**Lecturer:** Here is the problem. A transistor has $N=4$ identical parallel gate fingers of unsilicided polysilicon, with sheet resistance $R_s=30$ Ω per square. Each finger has end-to-end width $W=10$ µm and gate length $L=0.5$ µm. Its capacitance to ac ground is an assumed $C=30$ fF. Capacitance and transconductance are uniform along $W$; contacts, links and the voltage source have zero impedance.

For contacts at one end and at both ends, find:

1. the effective series gate resistance;
2. the power lost in the gate at amplitude $V=10$ mV and frequency $f=100$ MHz;
3. the rms input noise voltage from the gate resistance in a low-frequency band $B=1$ MHz at $T=300$ K.

**Student:** One finger has $R=R_sW/L=600$ Ω. Four in parallel give $R/4$. Done?

**Lecturer:** That requires the full current to cross the full finger. Let $u=x/W$ run from 0 to 1, with the contact at $u=0$. To leading order in $\omega RC$, where $\omega=2\pi f$, the whole gate sits at $V$. The current at $u$ charges the capacitance beyond it:
$$i(u)=j\omega CV(1-u).$$
The loss is
$$P=\tfrac12\int_0^1|i|^2R\,du=\tfrac12(\omega CV)^2\,\frac R3 .$$
The contact current has amplitude $\omega CV$, so the effective resistance is $R/3$.

**Student:** You assumed a constant voltage, yet current flows.

**Lecturer:** The drop along the finger has amplitude $\int_0^1\omega CV(1-u)R\,du=\omega RCV/2$. Here that is a fraction 0.00565 of $V$.

**Student:** Then a second contact halves the result to $R/6$.

**Lecturer:** By symmetry no current crosses the middle. Each half has resistance $R/2$, hence effective resistance $R/6$, and the two halves are in parallel: $R/12$.

**Student:** Thermal noise isn't symmetric about the middle. Why should it obey the same rule?

**Lecturer:** It can be derived directly. An element $du$ has an independent series emf $e$ of spectral density $4kTR\,du$. At low frequency, neglect capacitive current. The drain current then responds to the gate voltage averaged over $u$.

- **One contact:** $e$ raises every point beyond $u$, so the average is $e(1-u)$.
- **Two contacts:** grounding the far end subtracts a ramp from 0 to $e$, whose average is $e/2$. This leaves $e(\tfrac12-u)$.

Adding the independent contributions gives the input-referred densities
$$S_1=4kTR\int_0^1(1-u)^2du=4kT\frac R3,$$
$$S_2=4kTR\int_0^1(\tfrac12-u)^2du=4kT\frac R{12}.$$

The integrals for $S_1$ and $S_2$ add up the squared weights of the independent emfs, plotted here against $u$ with their means over the finger. With one contact the weight is largest at the contact and falls to zero at the free end. With two it vanishes in the middle and rises only to 1/4 at the ends, so the mean drops from 1/3 to 1/12.

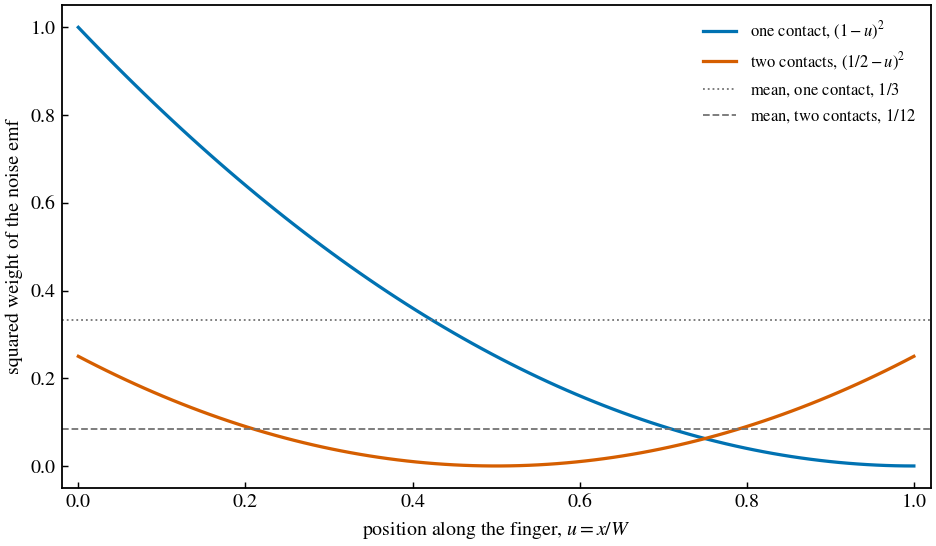

**Student:** And $N$ fingers?

**Lecturer:** For loss, $N$ equal impedances in parallel divide the series resistance by $N$. For noise, each finger supplies $1/N$ of the transconductance, so $N$ independent densities, each weighted by $1/N^2$, also give a factor $1/N$. Thus
$$R_1=\frac{R_sW}{3NL},\qquad R_2=\frac{R_sW}{12NL}.$$
With total input current amplitude $N\omega CV$,
$$P=\tfrac12(N\omega CV)^2R_{1,2},\qquad v_{\rm rms}=\sqrt{4kTR_{1,2}B}.$$

| Contacts | Resistance (Ω) | Loss (pW) | Noise (µV rms) |
|---|---:|---:|---:|
| One end | 50 | 14.2 | 0.910 |
| Both ends | 12.5 | 3.55 | 0.455 |

**Student:** So the second contact cuts resistance and loss by four, but rms noise by two.

**Lecturer:** Yes: loss is proportional to the effective resistance, and rms noise to its square root. The loss values belong to the model with the assumed capacitance.